**Student:** The readout limits my accelerometer, so I want the softest spring. More displacement per unit acceleration means less noise. Why stop at a finite resonance?

**Lecturer:** Because the inverse filter must serve the whole band. Let $x$ be the proof mass displacement relative to the frame, and $a$ minus the frame acceleration:

$$\ddot x+\gamma\dot x+\omega_0^2x=a,\qquad \gamma=b/m .$$

Here $m$ is the mass, $b$ the damping coefficient and $\omega_0$ the undamped angular resonance frequency. The readout gives $y=x+n$, and $n$ is the sole noise we count. Exact inverse filtering forms $\ddot y+\gamma\dot y+\omega_0^2y$, which equals $a$ plus the error

$$e=\ddot n+\gamma\dot n+\omega_0^2n .$$

The noise is white from 0 to $W$, an angular frequency, and everything above $W$ is removed. With $S_x$ one-sided per Hz, the displacement variance in the band is $\sigma^2=S_xW/(2\pi)$.

**Student:** That is a continuum of frequencies. Can I see the optimum with fewer?

**Lecturer:** Two suffice: zero and $\omega_1$. Take

$$n(t)=n_0+n_1\cos\omega_1t+n_2\sin\omega_1t$$

with independent, zero-mean amplitudes. Let $n_0$ have variance $(1-p)\sigma^2$, and let $n_1$ and $n_2$ each have variance $p\sigma^2$. Then $n(t)$ has variance $\sigma^2$ at every time.

**Student:** You can tune $p$ and $\omega_1$ to get any answer you like.

**Lecturer:** I fix them by the band. Its mean of $\omega^2$ is $W^2/3$ and its mean of $\omega^4$ is $W^4/5$. Matching both requires

$$p\,\omega_1^2=\frac{W^2}{3},\quad p\,\omega_1^4=\frac{W^4}{5}\quad\Rightarrow\quad \omega_1^2=\frac{3W^2}{5},\quad p=\frac59 .$$

**Student:** And the filtered noise?

**Lecturer:** The filter multiplies $n_0$ by $\omega_0^2$. At $\omega_1$ its squared gain is $(\omega_0^2-\omega_1^2)^2+\gamma^2\omega_1^2$. Averaging over the amplitudes gives

$$\frac{\langle e^2\rangle}{\sigma^2}=\frac49\,\omega_0^4+\frac59\left[\left(\omega_0^2-\frac{3W^2}{5}\right)^2+\frac{3\gamma^2W^2}{5}\right].$$

Expand and complete the square:

$$\frac{\langle e^2\rangle}{\sigma^2}=\left(\omega_0^2-\frac{W^2}{3}\right)^2+\frac{4W^4}{45}+\frac{\gamma^2W^2}{3}.$$

At fixed $\gamma$ and $W$, the minimum is at $\omega_0=W/\sqrt3$.

**Student:** So a soft spring helps the zero-frequency line but not the other one.

**Lecturer:** Yes. The line at zero asks for $\omega_0=0$, and the upper line asks for $\omega_0=\omega_1$. The optimum $\omega_0^2$ is the weighted mean of the two squared frequencies, $\frac59\omega_1^2$.

**Student:** Would one line do?

**Lecturer:** No. With one line, setting $\omega_0$ equal to its frequency makes the undamped error vanish. The term $4W^4/45$ is the variance of $\omega^2$ over the band, and one frequency has no such variance.

**Student:** Now show me that the continuum agrees.

**Lecturer:** For the full band,

$$\langle e^2\rangle=\frac{S_x}{2\pi}\int_0^W\left[(\omega_0^2-\omega^2)^2+\gamma^2\omega^2\right]d\omega .$$

The integrand contains $\omega^0$, $\omega^2$ and $\omega^4$, whose band means the two lines reproduce. The two expressions are therefore identical for every $\omega_0$ and $\gamma$. At the optimum,

$$\langle e^2\rangle_{\min}=\frac{S_x}{2\pi}\left(\frac{4W^5}{45}+\frac{\gamma^2W^3}{3}\right)\;\xrightarrow{\gamma\to0}\;\frac{4}{45}\,\frac{W^5S_x}{2\pi}.$$

**Student:** Numbers, please.

**Lecturer:** Consider a model micro-seismometer with a band up to 50 Hz. Assume a capacitive readout noise $S_x$ of 10⁻²⁴ m²/Hz and a damping rate $\gamma$ of 20 s⁻¹. The upper line lies at 38.7 Hz, and the best resonance $\omega_0/(2\pi)$ is 28.9 Hz. The rms acceleration errors are:

| Resonance | Two lines (m/s²) | Full band (m/s²) |
|---|---:|---:|
| $\omega_0\to0$ | 3.13 × 10⁻⁷ | 3.13 × 10⁻⁷ |
| $\omega_0=W/\sqrt3$ | 2.10 × 10⁻⁷ | 2.10 × 10⁻⁷ |
| $\omega_0=W$ | 5.10 × 10⁻⁷ | 5.10 × 10⁻⁷ |

In the undamped limit, the optimum gives 2.08 × 10⁻⁷ m/s². In that limit the soft spring has $9/4$ of the minimum variance, and a resonance at the band edge has 6 times the minimum.

Which resonance is the best compromise between the two lines? The plot shows the rms error from each line and from both together against $\omega_0/(2\pi)$, with the band edge at 50 Hz, $S_x$ at 10⁻²⁴ m²/Hz and $\gamma$ at 20 s⁻¹. The zero-frequency part grows with the resonance, the upper line's part is smallest at 38.7 Hz, and the combined error has its minimum in between, at 28.9 Hz.

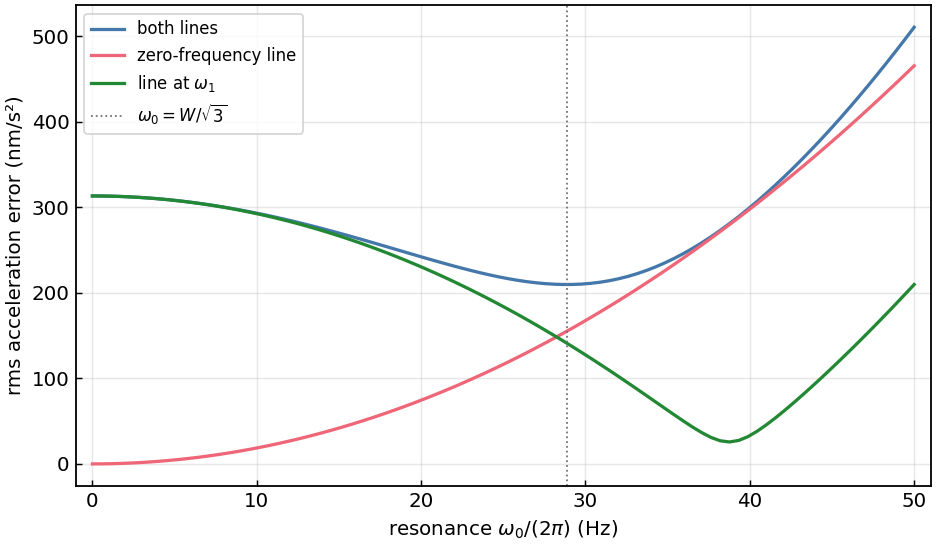

**Student:** What if I hold the quality factor $Q=\omega_0/\gamma$ fixed instead of $\gamma$?

**Lecturer:** Then the damping term depends on $\omega_0$:

$$\frac{\langle e^2\rangle}{\sigma^2}=\omega_0^4-\frac{2W^2\omega_0^2}{3}+\frac{W^4}{5}+\frac{\omega_0^2W^2}{3Q^2}.$$

Setting the derivative with respect to $\omega_0^2$ to zero gives

$$\omega_0^2=\frac{W^2}{3}\left(1-\frac{1}{2Q^2}\right),\qquad Q>\frac1{\sqrt2}.$$

The optimum moves down, and it returns to $W/\sqrt3$ as $Q\to\infty$. The value $W/\sqrt3$ at finite damping thus belongs to the premise of fixed $b/m$.